# Unitarity order by order and the survival probability

## Statement

Let $H=H_0+\lambda V(t)$, with $\lambda$ real and $H_0$ independent of time. Let $H_0$ have a complete orthonormal set of discrete eigenstates, $H_0|n\rangle=E_n|n\rangle$. The perturbation $V(t)$ is Hermitian, bounded and piecewise continuous in time. The system starts in $|i\rangle$ at $t=0$. In the interaction picture,

$$V_I(t)=e^{iH_0t/\hbar}V(t)e^{-iH_0t/\hbar},\qquad i\hbar\,\dot U=\lambda V_I(t)U,\qquad U(0)=1 .$$

Write $U=\sum_k\lambda^kU^{(k)}$ with $U^{(0)}=1$, and $c_n^{(k)}=\langle n|U^{(k)}|i\rangle$. Then, with $\omega_{ni}=(E_n-E_i)/\hbar$:

1. At each order $n\ge1$,
$$\sum_{k=0}^{n}U^{(k)\dagger}U^{(n-k)}=0. \tag{1}$$
2. The amplitude of the initial state obeys
$$\mathrm{Re}\,c_i^{(1)}=0,\qquad 2\,\mathrm{Re}\,c_i^{(2)}=-\sum_{n}|c_n^{(1)}|^2, \tag{2}$$
where the sum includes $n=i$.
3. The survival probability is
$$P_{ii}=1-\lambda^2\sum_{n\ne i}|c_n^{(1)}|^2+O(\lambda^3),\qquad c_n^{(1)}=-\frac{i}{\hbar}\int_0^t V_{ni}(t')e^{i\omega_{ni}t'}dt'. \tag{3}$$
4. If $V$ is constant after being switched on at $t=0$, then with $\lambda=1$ and $t\to0$
$$P_{ii}=1-\frac{(\Delta V)^2t^2}{\hbar^2}+o(t^2),\qquad(\Delta V)^2=\langle i|V^2|i\rangle-\langle i|V|i\rangle^2. \tag{4}$$

## First derivation: expanding the unitarity condition

Since $V_I$ is Hermitian, $d(U^\dagger U)/dt=(i\lambda/\hbar)\,U^\dagger(V_I-V_I)U=0$. With $U(0)=1$ this gives $U^\dagger U=1$ for every real $\lambda$. Inserting the series,

$$\sum_{n}\lambda^n\sum_{k=0}^{n}U^{(k)\dagger}U^{(n-k)}=1 .$$

Two power series that agree for all real $\lambda$ have equal coefficients. The coefficient of $\lambda^n$ therefore vanishes for $n\ge1$, which is (1). The first two orders read

$$U^{(1)}+U^{(1)\dagger}=0,\qquad U^{(2)}+U^{(2)\dagger}=-U^{(1)\dagger}U^{(1)} .$$

Their diagonal elements in $|i\rangle$, with $\sum_n|n\rangle\langle n|=1$ inserted in the product, are the two relations (2). Now expand the probability:

$$P_{ii}=|1+\lambda c_i^{(1)}+\lambda^2c_i^{(2)}+\dots|^2=1+2\lambda\,\mathrm{Re}\,c_i^{(1)}+\lambda^2\left(|c_i^{(1)}|^2+2\,\mathrm{Re}\,c_i^{(2)}\right)+O(\lambda^3).$$

The linear term vanishes. In the quadratic term $|c_i^{(1)}|^2$ cancels the $n=i$ member of the sum in (2), which leaves the probability in (3). The amplitude in (3) follows by integrating $i\hbar\,\dot U^{(1)}=V_I$ from $0$ to $t$.

For constant $V$, each $|c_n^{(1)}|^2/t^2$ is at most $|V_{ni}|^2/\hbar^2$ and tends to that value as $t\to0$. The bounds have a finite sum, so limit and sum may be exchanged:

$$\frac{1}{t^2}\sum_{n\ne i}|c_n^{(1)}|^2\to\frac{1}{\hbar^2}\sum_{n\ne i}|V_{ni}|^2=\frac{(\Delta V)^2}{\hbar^2}.$$

Because $\|U^{(k)}\|\le(\|V\|t/\hbar)^k/k!$, the orders beyond the second contribute $O(t^3)$. This proves (4).

## Second derivation: the time-ordered integral

Iterating the equation of motion twice gives the diagonal amplitudes directly. With $\langle\cdot\rangle=\langle i|\cdot|i\rangle$ and the Hermitian operator

$$K=\frac1\hbar\int_0^tV_I(t')\,dt',$$

they are

$$c_i^{(1)}=-i\langle K\rangle,\qquad c_i^{(2)}=-\frac1{\hbar^2}\int_0^tdt_1\int_0^{t_1}dt_2\,\langle V_I(t_1)V_I(t_2)\rangle .$$

The first is imaginary. Complex conjugation of the second reverses the two factors. After the labels $t_1,t_2$ are exchanged, the conjugate is the integral of the original integrand over the other triangle, $t_1<t_2$. The two triangles fill the square, so

$$2\,\mathrm{Re}\,c_i^{(2)}=-\frac1{\hbar^2}\int_0^tdt_1\int_0^tdt_2\,\langle V_I(t_1)V_I(t_2)\rangle=-\langle K^2\rangle .$$

Since $c_n^{(1)}=-iK_{ni}$, completeness turns $\langle K^2\rangle$ into $\sum_n|c_n^{(1)}|^2$, and (2) is recovered. The terms of $|c_i|^2$ up to $\lambda^2$ add up to

$$P_{ii}=1-\lambda^2\left(\langle K^2\rangle-\langle K\rangle^2\right)+O(\lambda^3)=1-\lambda^2(\Delta K)^2+O(\lambda^3). \tag{5}$$

Removing the $n=i$ term from $\langle K^2\rangle$ gives (3). The second-order loss is thus the variance of the time-integrated perturbation.

For constant $V$, $V_I(t')|i\rangle\to V|i\rangle$ as $t'\to0$. Hence $K|i\rangle/t\to V|i\rangle/\hbar$ and $(\Delta K)^2/t^2\to(\Delta V)^2/\hbar^2$. The $k$-th iterated integral is bounded in norm by $(\|V\|t/\hbar)^k/k!$, so later orders are $O(t^3)$, and (4) follows.

## What each route assumes

| | First derivation | Second derivation |
|---|---|---|
| Central premise | $U^\dagger U=1$ for all real $\lambda$ | $V_I(t)$ Hermitian at each time |
| Second-order amplitude | its explicit form is not used | its time-ordered integral is used |
| Unitarity of $U$ | used | not used |
| Completeness | used to write the sum over states | used to write the sum over states; (5) does without it |
| Reach | (1) at all orders | (2) to (5), at second order |

Both routes use the convergent power series that a bounded $V$ ensures on a finite time interval. Relations (1) and (2) in the first route also hold for any unitary family $U(\lambda)$ with such a series and $U(\lambda=0)=1$, because the equation of motion enters there through unitarity alone.

## Application: a quantum well kicked by a half-cycle pulse

Take a model semiconductor well with impenetrable walls at $x=0$ and $x=L$, and one electron of charge $-e$ in its ground state $n=1$. The width is $L$ = 20 nm, and the effective mass is assumed to be 0.1 $m_e$. A field along $+x$ of the form $F(t)=F_0\sin^2(\pi t/\tau)$ acts for $0\le t\le\tau$, with $F_0$ = 2 × 10⁶ V/m and $\tau$ = 4 × 10⁻¹⁴ s. It adds the potential energy $V(t)=eF(t)x$; here $\lambda=1$.

The required matrix elements and pulse integral are

$$x_{n1}=-\frac{8Ln}{\pi^2(n^2-1)^2}\ (n\text{ even}),\qquad x_{n1}=0\ (n\text{ odd},\,n>1),$$

$$\left|\int_0^\tau F(t)e^{i\omega_{n1}t}dt\right|=\frac{F_0\tau}{2}|g(\theta_n)|,\qquad g(\theta)=\frac{\sin\theta}{\theta(1-\theta^2/\pi^2)},$$

with $\theta_n=\omega_{n1}\tau/2=(n^2-1)\pi^2\hbar\tau/(4m^*L^2)$. The values of $g$ at $0$ and $\pm\pi$ are understood as limits. Defining the kick wave number $q=eF_0\tau/(2\hbar)$, equation (3) becomes

$$P_{11}\simeq1-q^2\sum_{n\ \mathrm{even}}x_{n1}^2\,g(\theta_n)^2. \tag{6}$$

Here $q$ = 0.0608 nm⁻¹ and $\theta_2$ = 0.857. The first 20 terms of the sum give a loss of 0.04354, hence $P_{11}\simeq$ 0.9565. Since $F\ge0$, $|g|\le1$, and the omitted terms add at most 8 × 10⁻¹⁰ to the loss.

Now let $\tau\to0$ at fixed $q$. Then $e^{i\omega_{nm}t}\to1$ during the pulse for each pair of states $n,m$, and $K\to qx$. Equation (5) gives

$$P_{11}\simeq1-q^2(\Delta x)^2,\qquad(\Delta x)^2=L^2\left(\frac1{12}-\frac1{2\pi^2}\right). \tag{7}$$

In this limit the series can be summed to all orders, $U\to e^{-iqx}$, so that

$$P_{11}=\left|\frac2L\int_0^L\sin^2\!\left(\frac{\pi x}{L}\right)e^{-iqx}dx\right|^2=g\!\left(\frac{qL}{2}\right)^2 .$$

Its expansion to order $q^2$ reproduces (7). For the same $q$, (7) gives $P_{11}\simeq$ 0.9517, and the all-order expression gives 0.9528. The second-order loss in (6) is smaller than that in (7), because the phase $e^{i\omega_{n1}t}$ turns during the finite pulse and reduces each first-order amplitude.

How strong may the kick be before second order is no longer enough? The plot compares (7) with the all-order expression $g(qL/2)^2$, both in the limit $\tau\to0$ at fixed $q$, where $P_{11}$ depends only on the product $qL$. The curves nearly coincide at the example's value $qL$ = 1.22, but for stronger kicks they separate, and (7) increasingly overestimates the loss.

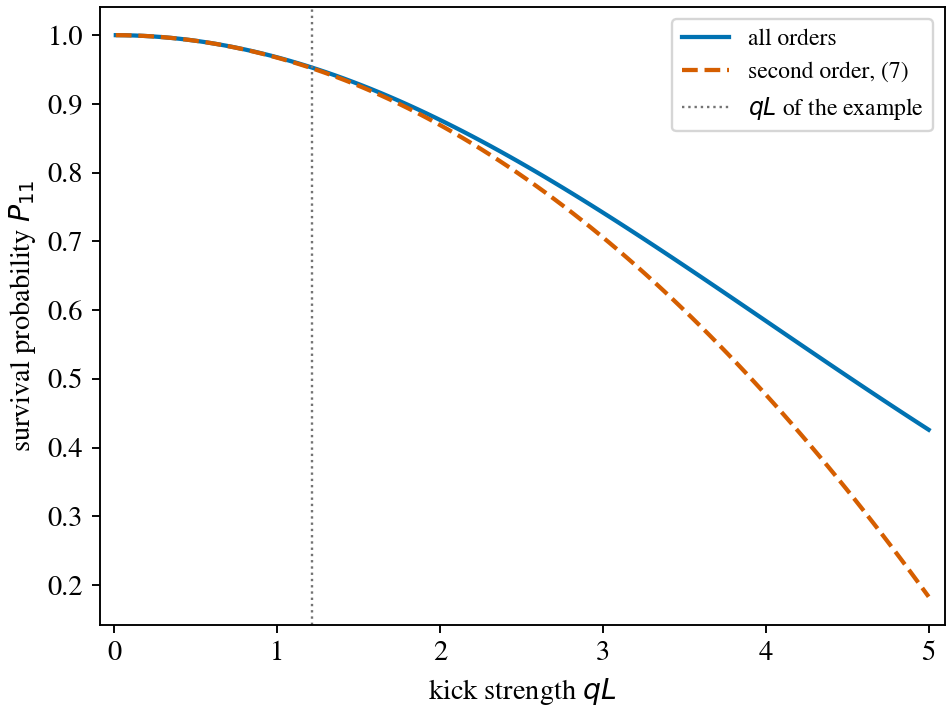

